"If an electron pulls only weakly on the ions around it, its attraction to the distortion it causes can't pay for dragging anything along. Below some minimum coupling, the best model must be a bare electron."

The claim can be tested in Feynman's model of an electron in an ionic crystal. There the lattice distortion is replaced by a trial mass $M$ on a spring, and $M$ is chosen to make the calculated upper limit on the ground-state energy as low as possible. The coupling strength is $\alpha$. Attaching the mass has a cost, but also brings an extra gain from the attraction.

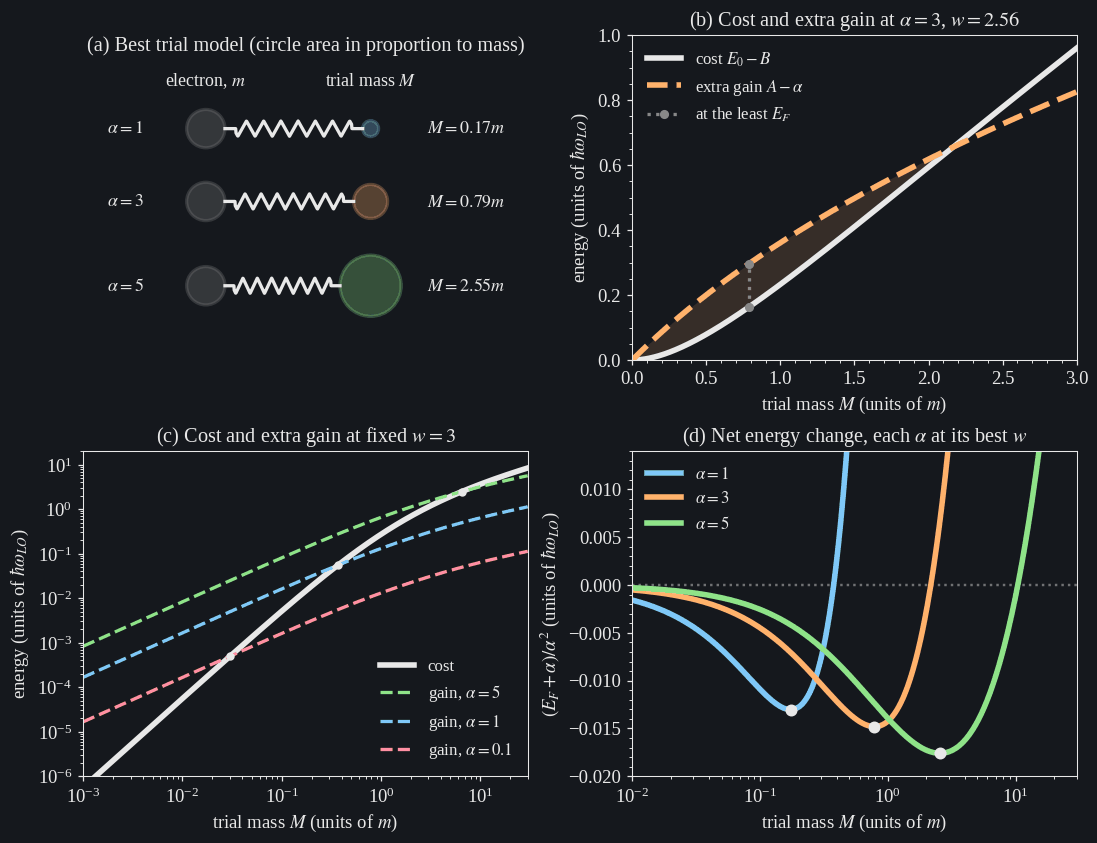

The refutation is in the lower left of panel (c), where both scales are logarithmic. Go from $M=10^{-2}m$ to $10^{-1}m$ and count the powers of ten that each line climbs. The white cost line climbs about twice as many as any dashed gain line. So for small masses

$$\text{gain}\propto \alpha M,\qquad \text{cost}\propto M^2,\qquad \frac{\text{gain}}{\text{cost}}\propto\frac{\alpha}{M}.$$

However small $\alpha$ is, a small enough $M$ makes this ratio larger than one. Weaker coupling lowers the dashed line without changing its slope, so the break-even dot slides down the white line but never disappears. For $\alpha=0.1$ it sits near $M=0.03m$; for $\alpha=0.01$ it would sit near $0.003m$. To the left of the dot, attaching the mass always pays.

Why is the cost so gentle at the start? Without coupling, the bare electron is the exact answer, so $M=0$ is the bottom of the cost curve. Near the bottom of a smooth valley, a small step raises you only by the square of its length. You can see that flat start in the white curve of panel (b). The gain has no such flat start: it grows in proportion to the first bit of mass.

So the attached mass has no threshold. It shrinks with the coupling and vanishes only at $\alpha=0$. It remains a part of the trial model, though, not the measurable extra mass of the electron.